Graded algebra of Hubbard X operators and spectral weight transfer

1. Premises and conventions

Consider a finite number L of sites, each carrying one orbital. The operator c_iσ annihilates an electron of spin σ on site i, with σ = +1 for ↑ and σ = −1 for ↓, and

{c_iσ, c†_jσ′} = δ_ij δ_σσ′,   {c_iσ, c_jσ′} = 0.   (1)

With n_iσ = c†_iσ c_iσ and n_i = n_i↑ + n_i↓, the Hubbard Hamiltonian is

H = T + UD,   T = −Σ_ijσ t_ij c†_iσ c_jσ,   D = Σ_i n_i↑ n_i↓.   (2)

The hopping amplitudes t_ij are real and symmetric, t_ii = 0, and t is the largest of their moduli. The repulsion U is positive, D counts the doubly occupied sites, and the orbital energy is the zero of energy. The system is in a normalised ground state |Ψ⟩ of energy E with N = L(1 − x) electrons, where 0 ≤ x < 1 is the hole doping. If the ground level is degenerate, any one of its states may be taken.

The operator algebra of sections 2 to 4 rests on (1) alone. The statements about bands also require large U, which here means an expansion in t/U at fixed L and t_ij.

The site index is dropped when a single site is meant. Its four states are

|0⟩,   |σ⟩ = c†_σ|0⟩,   |2⟩ = c†_↑ c†_↓|0⟩.   (3)

The order of the operators in |2⟩ fixes the signs below. Each state p has a fermion parity f_p, with f_0 = f_2 = 0 and f_↑ = f_↓ = 1.

2. The X operators

On one site define X^(pq) = |p⟩⟨q|. Orthonormality and completeness of the states (3) give

X^(pq) X^(rs) = δ_qr X^(ps),   Σ_p X^(pp) = 1,   (X^(pq))† = X^(qp).   (4)

Any operator F of the site equals Σ_pq ⟨p|F|q⟩ X^(pq). For the electron operator, (1) and (3) give c_σ|σ⟩ = |0⟩, c_↑|2⟩ = |↓⟩ and c_↓|2⟩ = −|↑⟩. The minus sign arises because c_↓ must pass c†_↑. The other matrix elements vanish, so

c_σ = η_σ + ξ_σ,   η_σ = X^(0σ),   ξ_σ = σ X^(−σ,2).   (5)

Thus η_σ empties a singly occupied site, and ξ_σ turns a doubly occupied site into a singly occupied one. Conversely, acting on the four states verifies that

X^(00) = (1 − n_↑)(1 − n_↓),   X^(σσ) = n_σ(1 − n_(−σ)),   X^(22) = n_↑ n_↓,
X^(0σ) = (1 − n_(−σ)) c_σ,   X^(−σ,2) = σ n_(−σ) c_σ,
X^(σ,−σ) = c†_σ c_(−σ),   X^(02) = c_↓ c_↑.   (6)

With their adjoints these are all sixteen operators. On the lattice, X_i^(pq) is defined by the polynomials (6) with the index i attached. The Fock basis can be written with the creation operators of site i standing leftmost. The operators of that site then act as they do on an isolated site, so (4) and (5) hold on each site of the lattice.

3. The graded bracket

Assign to X^(pq) the grade f_p + f_q modulo 2. By (6), an operator of grade 0 (even) is a sum of products of an even number of electron operators, and an operator of grade 1 (odd) is a sum of products of an odd number. The eight odd operators are X^(0σ), X^(−σ,2) and their adjoints.

By (1), moving a product of m electron operators past a product of m′ operators of another site gives the factor (−1)^(mm′). Hence two odd operators on different sites anticommute, and an even operator commutes with each operator of another site. Both cases are covered by the graded bracket of operators F and F′ with grades f and f′,

[F, F′} = FF′ − (−1)^(ff′) F′F,   (7)

which is the anticommutator if both are odd and the commutator otherwise. It vanishes between different sites. On the same site, (4) evaluates both products, and

[X_i^(pq), X_j^(rs)} = δ_ij (δ_qr X_i^(ps) − (−1)^((f_p + f_q)(f_r + f_s)) δ_sp X_i^(rq)).   (8)

The bracket (7) obeys [F, F′} = −(−1)^(ff′) [F′, F}. Expanding the brackets and using the associativity of the operator product gives the graded Jacobi identity

[F, [F′, F″}} = [[F, F′}, F″} + (−1)^(ff′) [F′, [F, F″}}.

These two properties define a Lie superalgebra. The sixteen X operators of a site span all linear maps of a space with two even and two odd states, so their superalgebra is gl(2|2).

Two cases of (8) determine the spectral weights:

{X^(0σ), X^(σ0)} = X^(00) + X^(σσ),
{X^(−σ,2), X^(2,−σ)} = X^(−σ,−σ) + X^(22).   (9)

The mixed anticommutator {η_σ, ξ†_σ} vanishes by (8). The two lines of (9) add to Σ_p X^(pp) = 1, which restores {c_σ, c†_σ} = 1. Each line separately is a projector of rank two, so neither η_σ nor ξ_σ is a canonical fermion operator. Summing over spin and using n = X^(↑↑) + X^(↓↓) + 2X^(22) together with completeness gives

Σ_σ {η_σ, η†_σ} = 2 − n,   Σ_σ {ξ_σ, ξ†_σ} = n.   (10)

4. The superalgebra without double occupancy

Exclude the state |2⟩. The nine operators with p and q in {0, ↑, ↓} close under (8), because its right side contains no index that is absent on the left. They act on two states of one parity and one state of the other, and form gl(2|1).

Define the supertrace by str X^(pq) = (−1)^(f_p) δ_pq and linearity. The supertrace of the right side of (8) can differ from zero just when r = q and s = p. In that case the sign factor in (8) is (−1)^(f_p + f_q), and the supertrace is

(−1)^(f_p) − (−1)^(f_p + f_q) (−1)^(f_q) = 0.

Every bracket is therefore supertraceless, and the supertraceless operators form a subalgebra of dimension eight. This subalgebra is by definition sl(2|1), also written spl(2,1). The ninth direction may be taken as Y = X^(00) + X^(↑↑) + X^(↓↓). It is the identity on the three retained states, commutes with all nine operators and has str Y = −1. Hence gl(2|1) is the direct sum of spl(2,1) and the multiples of Y.

A basis of spl(2,1) consists of the four odd operators η_σ, η†_σ and the four even operators

S^z = (X^(↑↑) − X^(↓↓))/2,   S⁺ = X^(↑↓),   S⁻ = X^(↓↑),
B = X^(00) + (X^(↑↑) + X^(↓↓))/2 = 1 − n/2.   (11)

Their brackets follow from (4). For example, B X^(σ0) = X^(σ0)/2 and X^(σ0) B = X^(σ0), so [B, η†_σ] = −η†_σ/2. In the same way,

[S^z, S^±] = ±S^±,   [S⁺, S⁻] = 2S^z,   [B, S^z] = [B, S^±] = 0,
[S^z, η†_σ] = (σ/2) η†_σ,   [S⁺, η†_↓] = η†_↑,   [S⁻, η†_↑] = η†_↓,
{η_σ, η†_σ} = B + σS^z,   {η_↓, η†_↑} = S⁺,   {η_σ, η_σ′} = 0.   (12)

The remaining brackets are adjoints of these or vanish. The even part consists of the spin algebra and the generator B, and the odd generators form two spin doublets. The spin sum of the anticommutators {η_σ, η†_σ} is 2B, whose site average is 1 + x in any state with N electrons.

5. Band weights at large U

Define the spectral function per site, summed over spin, as a function of the energy ω:

A(ω) = (1/L) Σ_iσ Σ_m ( |⟨m|c_iσ|Ψ⟩|² δ(ω − E + E_m) + |⟨m|c†_iσ|Ψ⟩|² δ(ω − E_m + E) ).   (13)

Here |m⟩ runs over the eigenstates of H, with energies E_m. The first term describes electron removal and is called occupied weight. The second describes electron addition and is called empty weight. Completeness of the states |m⟩ gives their integrals,

(1/L) Σ_iσ ⟨c†_iσ c_iσ⟩ = 1 − x,   (1/L) Σ_iσ ⟨c_iσ c†_iσ⟩ = 1 + x,   (14)

so the total weight is 2.

To define the bands, let ‖T‖ be the largest modulus of an eigenvalue of T. The eigenvalues of UD are kU with k = 0, 1, 2, …, and by Weyl's inequality for Hermitian matrices each eigenvalue of H lies within ‖T‖ of one of them. The eigenstates thus fall into groups labelled by k. Each line of (13) lies within 2‖T‖ of a multiple of U, and these intervals are disjoint for U > 4‖T‖, which we assume. Since N ≤ L, there are states with D = 0, and |Ψ⟩ belongs to group 0.

The lower band consists of the lines whose final state is in group 0. Its weight W_low is the sum of an occupied part W_occ and an empty part W_emp. The upper band, of weight W_up, consists of the addition lines whose final state is in group 1.

Let P_k project on the eigenspace D = k. By perturbation theory for isolated eigenvalues, the projector on group k is P_k + O(t/U). Hence |Ψ⟩ = |Φ⟩ + O(t/U), where |Φ⟩ is a normalised state with D = 0. From (4) and D = Σ_i X_i^(22),

[D, η_iσ] = 0,   [D, ξ_iσ] = −ξ_iσ,   ξ_iσ|Φ⟩ = 0.   (15)

In the limit t/U → 0 the operators η and η† therefore generate the lower band, and ξ† generates the upper band. In |Φ⟩ there are N singly occupied sites and L − N empty ones, so the site average of X^(↑↑) + X^(↓↓) is 1 − x and that of X^(00) is x. The product rule gives η†_σ η_σ = X^(σσ), η_σ η†_σ = X^(00) and ξ_σ ξ†_σ = X^(−σ,−σ). Consequently

W_occ = (1/L) Σ_iσ ⟨X_i^(σσ)⟩ = 1 − x,
W_emp = (1/L) Σ_iσ ⟨X_i^(00)⟩ = 2x,
W_up = (1/L) Σ_iσ ⟨X_i^(−σ,−σ)⟩ = 1 − x.   (16)

The lower band has the weight W_low = 1 + x, of which 2x is empty, and the upper band has the weight 1 − x. The two band weights are the site averages of the two anticommutator sums (10).

Each line of (16) records one consequence of emptying a site. The site no longer supplies an electron, it accepts an electron of either spin without the cost U, and it no longer accepts a second electron at the cost U. If the bands kept the weights they have at x = 0, the empty part of the lower band would be x. The additional x has come from the upper band; this is the static spectral weight transfer.

6. Transfer of first order in t/U

Inserting (5) into T splits it into parts that change D by 0, +1 and −1:

T = T₀ + T₊ + T₋,
T₀ = −Σ_ijσ t_ij (η†_iσ η_jσ + ξ†_iσ ξ_jσ),
T₊ = −Σ_ijσ t_ij ξ†_iσ η_jσ,   T₋ = T₊†.   (17)

By (15), [D, T₀] = 0 and [D, T_±] = ±T_±. The anti-Hermitian operator G = (T₊ − T₋)/U thus satisfies [G, UD] = −T₊ − T₋, and expansion of the exponentials gives

e^G H e^(−G) = UD + T + [G, UD] + O(t²/U) = UD + T₀ + O(t²/U).   (18)

The remainder couples eigenspaces of D whose energies differ by at least about U, so it mixes them with amplitudes O(t²/U²). Up to terms of that order, the projector on group k is e^(−G) P_k e^G, and |Ψ⟩ = e^(−G)|Φ⟩ with a normalised |Φ⟩ that has D = 0. To the same accuracy,

W_emp = (1/L) Σ_iσ ‖P₀ e^G c†_iσ e^(−G)|Φ⟩‖².   (19)

Expand e^G c† e^(−G) = c† + Gc† − c†G + O(t²/U²). The term c†G drops out of (19), because G|Φ⟩ has D = 1 and c† cannot lower D. In the term Gc† we have P₀G = −P₀T₋/U, and T₋ reaches D = 0 from the component ξ†|Φ⟩. Hence

P₀ e^G c†_iσ e^(−G)|Φ⟩ = (η†_iσ − T₋ ξ†_iσ/U)|Φ⟩ + O(t²/U²).   (20)

The squared norm of the first term gives 2x as in (16), and the cross term gives

W_emp = 2x − (2/(LU)) Re Σ_iσ ⟨Φ|η_iσ T₋ ξ†_iσ|Φ⟩ + O(t²/U²).   (21)

The graded algebra evaluates this sum. In ξ†_iσ|Φ⟩ no site other than i is doubly occupied, so the part of T₋ that acts is −Σ_jσ′ t_ij η†_jσ′ ξ_iσ′. By (4), ξ_iσ′ ξ†_iσ = σσ′ X_i^(−σ′,−σ). Moving the odd operator η_iσ past the odd operator η†_jσ′ of another site changes the sign, and so

η_iσ T₋ ξ†_iσ|Φ⟩ = Σ_jσ′ t_ij σσ′ η†_jσ′ X_i^(0σ) X_i^(−σ′,−σ)|Φ⟩.

The product of the two X operators is X_i^(0,−σ) for σ′ = −σ and zero otherwise. For that term σσ′ = −1. Summing over i and σ, and using ξ_jσ|Φ⟩ = 0 to identify the result with T₀, we obtain

Σ_iσ η_iσ T₋ ξ†_iσ|Φ⟩ = −Σ_ijσ t_ij η†_jσ η_iσ|Φ⟩ = T₀|Φ⟩.   (22)

Let ε₀ be the lowest eigenvalue of T₀ among the states with N electrons and D = 0. Since |Ψ⟩ is a ground state, (18) gives ⟨Φ|T₀|Φ⟩ = ε₀ + O(t²/U). In the occupation basis T₀ has no diagonal elements. Its trace in this sector is therefore zero, and ε₀ ≤ 0.

Removal into groups k ≥ 1 and addition into groups k ≥ 2 have amplitudes that vanish at t/U = 0, so their weights are O(t²/U²). The sum rules (14) then fix W_occ and W_up, and up to terms O(t²/U²)

W_occ = 1 − x,   W_emp = 2x + Δ,
W_low = 1 + x + Δ,   W_up = 1 − x − Δ,
Δ = 2|ε₀|/(LU).   (23)

The quantity Δ is the dynamical spectral weight transfer, directed from the upper band to the empty part of the lower band. It is absent from (10) because at finite U an electron is added within the lower band by the operator in (20), which differs from η†. At x = 0 a state with D = 0 has no empty site, T₀ annihilates it, and Δ = 0.

7. The Hubbard dimer

Model stretched H₂ by (2) with L = 2: two fixed nuclei, two orthonormal orbitals, t_12 = t > 0, and no interaction between electrons on different sites. The neutral molecule has x = 0, and the ion H₂⁺ has x = 1/2. In terms of the bonding and antibonding operators

g_σ = (c_1σ + c_2σ)/√2,   u_σ = (c_1σ − c_2σ)/√2,

the hopping is T = −t Σ_σ (g†_σ g_σ − u†_σ u_σ). Thus ‖T‖ = 2t, and the condition for separate bands is U > 8t. The transformation is unitary, so the sum over sites in (13) can be replaced by a sum over g and u.

For the neutral molecule, removal leads to one-electron states, which have D = 0 and energies ±t. Addition leads to three-electron states, which have D = 1 and energies U ± t. By (14), W_occ = W_up = 1 and W_emp = 0, with no correction in t/U.

For the ion take |Ψ⟩ = g†_↑|vac⟩, where |vac⟩ is the empty dimer; its energy is E = −t. Removal leads to |vac⟩ and gives one line at ω = −t with weight 1/2. Addition leads to the two-electron states. Define

|C⟩ = (c†_1↑ c†_2↓ − c†_1↓ c†_2↑)|vac⟩/√2,
|τ⟩ = (c†_1↑ c†_2↓ + c†_1↓ c†_2↑)|vac⟩/√2,
|I_±⟩ = (c†_1↑ c†_1↓ ± c†_2↑ c†_2↓)|vac⟩/√2.

The covalent singlet |C⟩ and the triplet component |τ⟩ have D = 0, and the ionic singlets |I_±⟩ have D = 1. Multiplying out the orbital operators gives

g†_↑ g†_↓|vac⟩ = (|I₊⟩ + |C⟩)/√2,   u†_↑ u†_↓|vac⟩ = (|I₊⟩ − |C⟩)/√2,
g†_↑ u†_↓|vac⟩ = (|I₋⟩ − |τ⟩)/√2,   u†_↑ g†_↓|vac⟩ = (|I₋⟩ + |τ⟩)/√2.   (24)

T annihilates both states of the second line. Hence |τ⟩ has energy 0, as do the other triplet components g†_σ u†_σ|vac⟩, and |I₋⟩ has energy U. The states of the first line have the T eigenvalues −2t and +2t, so

H|C⟩ = −2t|I₊⟩,   H|I₊⟩ = −2t|C⟩ + U|I₊⟩.

The eigenvalues of this block solve λ(λ − U) = 4t² and are

E_± = (U ± R)/2,   R = √(U² + 16t²).   (25)

The eigenvectors are |−⟩ = cos θ |C⟩ + sin θ |I₊⟩ and |+⟩ = −sin θ |C⟩ + cos θ |I₊⟩, where sin 2θ = 4t/R and 0 < θ < π/4.

Now add an electron to |Ψ⟩. The operator g†_↑ gives zero. By (24), g†_↓ reaches |−⟩ and |+⟩ with the squared amplitudes (cos θ ± sin θ)²/2 = (1 ± 4t/R)/2, the upper sign belonging to |−⟩. The operator u†_↑ reaches the triplet with squared amplitude 1, and u†_↓ reaches the triplet and |I₋⟩ with 1/2 each. Dividing by L = 2 and subtracting E from the final energies gives four addition lines:

|−⟩:   ω = E₋ + t,   weight 1/4 + t/R,
triplet:   ω = t,   weight 3/4,
|I₋⟩:   ω = U + t,   weight 1/4,
|+⟩:   ω = E₊ + t,   weight 1/4 − t/R.   (26)

The first two lie in the lower band and the last two in the upper band. Therefore

W_emp = 1 + t/R,   W_low = 3/2 + t/R,   W_up = 1/2 − t/R.   (27)

For t/U → 0 these are the values (16) at x = 1/2. With one electron T₀ acts as T, so ε₀ = −t and (23) gives Δ = t/U. This agrees with the expansion t/R = t/U − 8(t/U)³ + … of (27).

8. Numerical illustration

Assume the model parameters t = 0.5 eV and U = 10 eV for both charge states; the results are those of the model. The ratio U/t = 20 satisfies U > 8t, and (25) gives R = 10.198 eV, E₋ = -0.099 eV and E₊ = 10.099 eV. The spectrum of the ion consists of five lines:

removal:   ω = -0.500 eV,   weight 1/2,
addition to |−⟩:   ω = 0.401 eV,   weight 0.2990,
addition to the triplet:   ω = 0.500 eV,   weight 3/4,
addition to |I₋⟩:   ω = 10.500 eV,   weight 1/4,
addition to |+⟩:   ω = 10.599 eV,   weight 0.2010.

The lower band has W_low = 1.5490, of which W_emp = 1.0490 is empty, and the upper band has W_up = 0.4510. The corresponding limits 1 + x, 2x and 1 − x are 3/2, 1 and 1/2. The first-order transfer Δ = 0.0500 exceeds the dimer value t/R = 0.0490 by 2.0 percent.

Removing one electron from the model molecule thus lowers the weight of the upper band from 1 to 0.4510 per site. Of the 0.5490 that passes to the lower band, 1/2 is the static transfer fixed by the anticommutators (10), and 0.0490 is the dynamical transfer caused by hopping.

The dynamical transfer W_emp − 2x of the ion (x = 1/2) is plotted against t/U over the range of separate bands, t/U < 1/8, as the exact value t/R from (27) and as the first-order value Δ = t/U from (23). Both vanish as t/U → 0, where only the static transfer remains. The first-order line lies above the exact curve, by 2.0 percent at the marked model value t/U = 0.050 and by 12 percent at the end of the range.

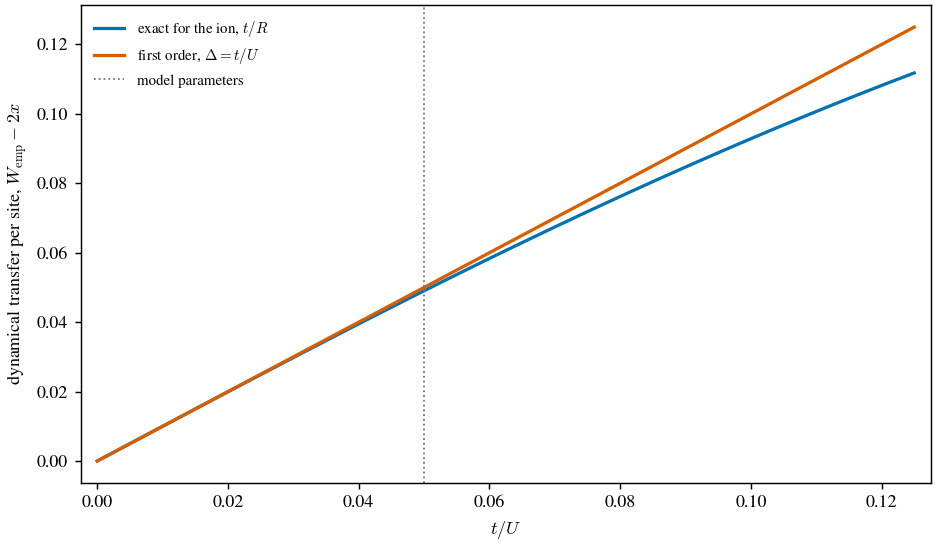

